# How precisely can RHEED oscillations calibrate a growth rate?

I grow Si on Si at a nominal 0.05 ML/s (monolayers per second) and sample the specular intensity in reflection high-energy electron diffraction (RHEED) at 2 Hz for 400 s. How small can the error of the fitted rate be? Should I record longer or sample faster, and where does the scaling change?

## Answer

For many undamped periods at a fixed sampling interval, the lower limit on the error falls as the number of samples to the power $-3/2$. With an assumed amplitude-to-noise ratio of 10, a sinusoidal model of your record gives 6.89 × 10⁻⁶ ML/s, a relative error of 1.38 × 10⁻⁴.

### Model and dimensions

Take one intensity period per monolayer, so that the frequency $f$ is the layer rate. The rate is constant, and the mean intensity is known and subtracted. The $M\ge4$ samples, taken at interval $T$, are

$$x_k=A\cos(\theta k+\varphi)+w_k,\qquad \theta=2\pi fT .$$

The index $k$ runs in unit steps from $-(M-1)/2$ to $(M-1)/2$, so $\varphi$ is the phase at the centre of the record. The $w_k$ are independent Gaussian variables of zero mean and variance $\sigma^2$. The unknowns are $A$, $\varphi$ and $f$, with $0<\theta<\pi$. The duration is $\tau=MT$ and the number of periods is $N=f\tau$. Your record has $M=$ 800, $N=$ 20 and $\theta=$ 0.157.

Let $\delta f$ be the Cramér–Rao lower limit on the standard deviation of any unbiased estimate of $f$. Since $A$ and $\sigma$ share a unit, dimensional analysis makes $T\,\delta f$ a function of $\sigma/A$, $M$, $\theta$ and $\varphi$. The Fisher matrix fixes this function.

### The bound at any record length

For Gaussian noise the Fisher matrix is $J_{ij}=\sigma^{-2}\sum_k\partial_i s_k\,\partial_j s_k$, where $s_k$ is the noise-free signal. With $\psi=\theta k+\varphi$, the derivatives with respect to $\ln A$, $\varphi$ and $\theta$ are $A\cos\psi$, $-A\sin\psi$ and $-Ak\sin\psi$. Define

$$S=\sum_k k^2=\frac{M(M^2-1)}{12},\qquad D(\theta)=\sum_k\cos2\theta k=\frac{\sin M\theta}{\sin\theta}.$$

Differentiation gives $\sum k\sin2\theta k=-D'/2$ and $\sum k^2\cos2\theta k=-D''/4$, and sums odd in $k$ vanish. With $c=\cos2\varphi$ and $b=\sin2\varphi$,

$$J=\frac{A^2}{2\sigma^2}\begin{pmatrix}M+Dc&-Db&D'c/2\\-Db&M-Dc&-D'b/2\\D'c/2&-D'b/2&S+D''c/4\end{pmatrix}.$$

The Cramér–Rao theorem states that $\operatorname{var}\theta\ge(J^{-1})_{33}$. Eliminating the amplitude and phase block gives

$$\operatorname{var}f\ge\delta f^2=\frac{\sigma^2}{2\pi^2A^2T^2K},\qquad K=S+\frac{D''c}{4}-\frac{D'^2\,(M-Dc)}{4(M^2-D^2)}.\tag{1}$$

### Many periods

The small parameter is $\epsilon=1/(M\sin\theta)$, which is 0.00799 for your record. As $\epsilon\to0$, $K/S\to1$ and the bound becomes

$$\boxed{\delta f_0^2=\frac{6\sigma^2}{\pi^2A^2T^2M(M^2-1)}}\tag{2}$$

At fixed $T$ and large $M$, therefore, $\delta f_0\propto M^{-3/2}$. In $\sqrt S$, a factor $M^{1/2}$ comes from the number of samples and a factor $M$ from their spread in time.

The leading correction comes from $D''\simeq-M^2\sin M\theta/\sin\theta$, while the last term of $K$ is of relative order $\epsilon^2$:

$$\frac{\delta f}{\delta f_0}=\sqrt{\frac SK}=1+\frac32\,\epsilon\sin M\theta\cos2\varphi+O(\epsilon^2).$$

The correction takes either sign, so (2) is the limiting form of the bound and (1) is the inequality at finite length.

For whole $N$ the first-order term vanishes. Then $D=0$, $D'=M/\sin\theta$ and $D''=-2M\cos\theta/\sin^2\theta$, so

$$\frac KS=1-\frac{3\,(1+2\cos\theta\cos2\varphi)}{(M^2-1)\sin^2\theta}.$$

For your record, $\delta f$ differs from $\delta f_0$ by at most 0.029 % at any phase.

### Few periods

Take dense sampling, $M\to\infty$ at fixed $y=M\theta=2\pi N$. Then $D\to Md$ with $d(y)=\sin y/y$. Because $K$ is linear in $c$,

$$\frac KS=\kappa_e\cos^2\varphi+\kappa_z\sin^2\varphi ,$$

where $\kappa_e$ belongs to a record centred on an extremum and $\kappa_z$ to one centred on a zero crossing. With primes now denoting $y$ derivatives, (1) and the power series of $d$ give

$$\kappa_e=1+3d''-\frac{3d'^2}{1+d}=\frac{2y^2}{15}\left(1+\frac{y^2}{84}+\dots\right),$$

$$\kappa_z=1-3d''-\frac{3d'^2}{1-d}=\frac{y^4}{1050}\left(1-\frac{y^2}{180}+\dots\right).$$

At fixed $f$ and $T$, with $1\ll M\ll1/\theta$, the error therefore falls as $M^{-5/2}$ in the first case and as $M^{-7/2}$ in the second.

Define each crossover by setting the leading term equal to the many-period value, one:

$$N_e=\frac{\sqrt{15/2}}{2\pi},\qquad N_z=\frac{1050^{1/4}}{2\pi}.$$

These are 0.436 and 0.906 periods, or 8.72 s and 18.1 s of your growth. At your sampling rate and the assumed noise, (1) and (2) give:

| $\tau$ (s) | $N$ | $\delta f_0/f$ | $\delta f/\delta f_0$, $\varphi=0$ | $\delta f/\delta f_0$, $\varphi=\pi/2$ |
|---|---|---|---|---|
| 5 | 0.25 | 0.0991 | 1.75 | 14.1 |
| 10 | 0.5 | 0.0349 | 0.877 | 3.41 |
| 20 | 1 | 0.0123 | 1.14 | 0.965 |
| 100 | 5 | 0.00110 | 1.0046 | 0.9985 |
| 400 | 20 | 1.38 × 10⁻⁴ | 1.0003 | 0.9999 |

### Fast and slow sampling

Substituting $M=\tau/T$ in (2) gives

$$\delta f_0=\frac{\sqrt6}{\pi}\frac{\sigma}{A}\sqrt{\frac{T}{\tau^3}}\left(1+\frac1{2M^2}+\dots\right).\tag{3}$$

If the noise per sample is fixed, doubling the duration divides the error by $2\sqrt2$ at leading order, and doubling the sampling rate divides it by $\sqrt2$.

Suppose instead that each sample averages, over its interval, a sinusoid of amplitude $A_0$ plus white noise. Then $\sigma^2=\eta/T$ with constant $\eta$, and $A=A_0\sin(\theta/2)/(\theta/2)$. The amplitude is a free parameter, so its dependence on $f$ leaves the bound unchanged. For large $M$,

$$\delta f_0=\frac{\sqrt{6\eta}}{\pi A_0\tau^{3/2}}\,\frac{\theta/2}{\sin(\theta/2)},\qquad\frac{\theta/2}{\sin(\theta/2)}=1+\frac{\theta^2}{24}+\dots$$

With such a detector, your $\delta f_0$ lies 0.10 % above its fast-sampling limit.

Slow sampling drives $\theta$ towards the Nyquist value $\pi$. Since $D(\pi-\theta)=(-1)^{M+1}D(\theta)$, this reflection leaves $K$ unchanged, apart from reversing the sign of $c$ for even $M$. The few-period crossovers thus recur with $N$ replaced by $\tau\,[1/(2T)-f]$, which is 380 for your record.

### Strong and weak signals

The bound (1) is proportional to $\sigma/A$ at every noise level. A separate scale decides whether the strongest Fourier line is the right one.

Take whole $N$ and even $M$. The Fourier sums at frequencies $j/\tau$, with $0<j<M/2$, carry independent complex Gaussian noise of mean square $M\sigma^2$. The signal adds a term of modulus $MA/2$ at $j=N$.

In units of $M\sigma^2$, a noise line exceeds a power $q$ with probability $e^{-q}$. The signal line has $q=|\sqrt\rho+\xi|^2$, where $\rho=MA^2/(4\sigma^2)$ and $\xi$ is a complex Gaussian of unit mean square. Averaging $e^{-q}$ over $\xi$ gives $\tfrac12e^{-\rho/2}$. There are fewer than $M/2$ rival lines, so the probability of picking a wrong one obeys

$$P<\frac M4\exp\left(-\frac{MA^2}{8\sigma^2}\right).$$

The right side crosses one at $A/\sigma=\sqrt{8\ln(M/4)/M}$, which is 0.230 for your record. At twice that ratio, $P$ is below 1.25 × 10⁻⁷.

### A decaying amplitude

Now replace $A$ by $Ae^{-t/t_d}$, with $t$ measured from the start of the record and $t_d$ also unknown. Assume dense sampling and many periods within both $\tau$ and $t_d$, and average the products in $J$ over the oscillation.

The amplitude and decay derivatives go as $\cos\psi$ and decouple from the phase and frequency derivatives, which go as $\sin\psi$. Eliminating the phase leaves the weighted spread of the sampling times. With $u=\tau/t_d$ and $z=t/\tau$,

$$\frac KS=12\int_0^1e^{-2uz}(z-\bar z)^2\,dz=3e^{-u}\,\frac{\sinh u}{u}\left(\frac1{u^2}-\frac1{\sinh^2u}\right),$$

where $\bar z$ is the mean of $z$ under the weight $e^{-2uz}$.

For $u\ll1$ this is $1-u+\dots$, so $\delta f=\delta f_0(1+u/2+\dots)$. For $u\gg1$ it tends to $3/(2u^3)$, and with (3) the duration drops out of the leading term:

$$\delta f=\delta f_\infty\left[1+\tfrac12(1+4u^2)e^{-2u}+\dots\right],\qquad\delta f_\infty=\frac2\pi\frac\sigma A\sqrt{\frac{T}{t_d^3}}.$$

The undamped law meets this floor at $\tau=(3/2)^{1/3}\,t_d$. For an assumed decay time of 100 s, the crossover lies at 114 s. In that model your 400 s record has a relative limit of 9.10 × 10⁻⁴, and an indefinitely long record lowers it to 9.00 × 10⁻⁴.

Compared with the many-period law (2), the finite-length bound (1) departs in short records and the decaying-amplitude result in long ones, as the plot of $\delta f/f$ against duration shows for $f=$ 0.05 ML/s, sampling at 2 Hz and $A/\sigma=$ 10. Below the crossovers $N_e$ and $N_z$ the bound depends strongly on the phase and falls more steeply than $\tau^{-3/2}$, while after a few periods both phases follow (2). The damped curve, drawn for $t_d=$ 100 s and valid only for many periods, levels off beyond the crossover at 114 s, so recording much longer gains little.

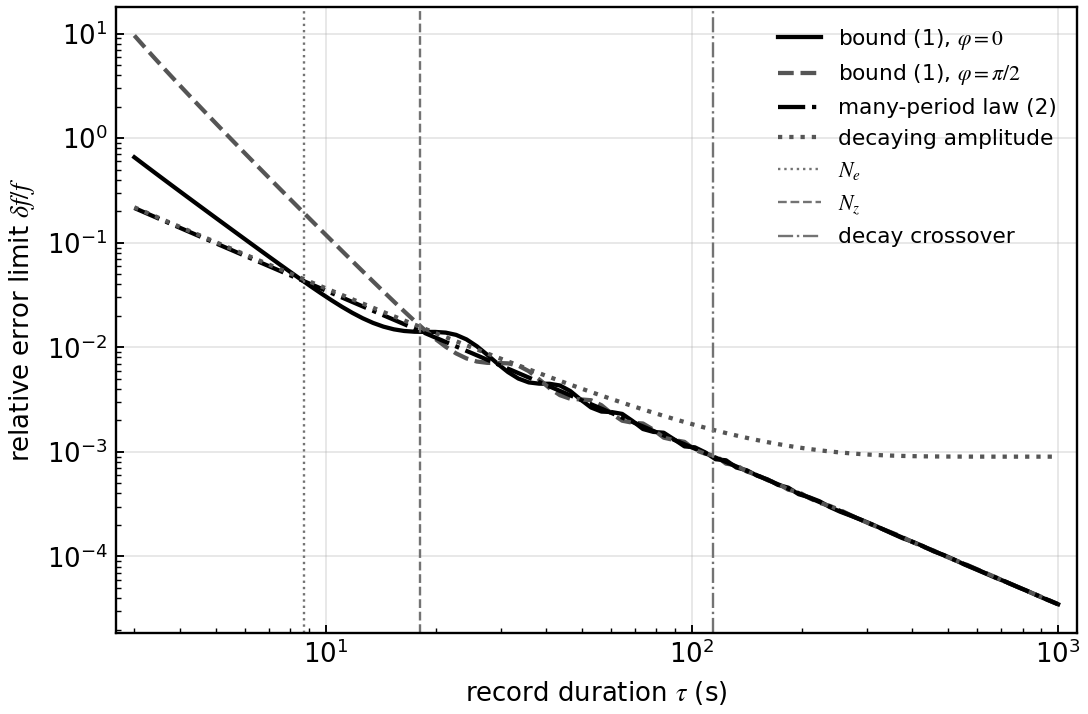

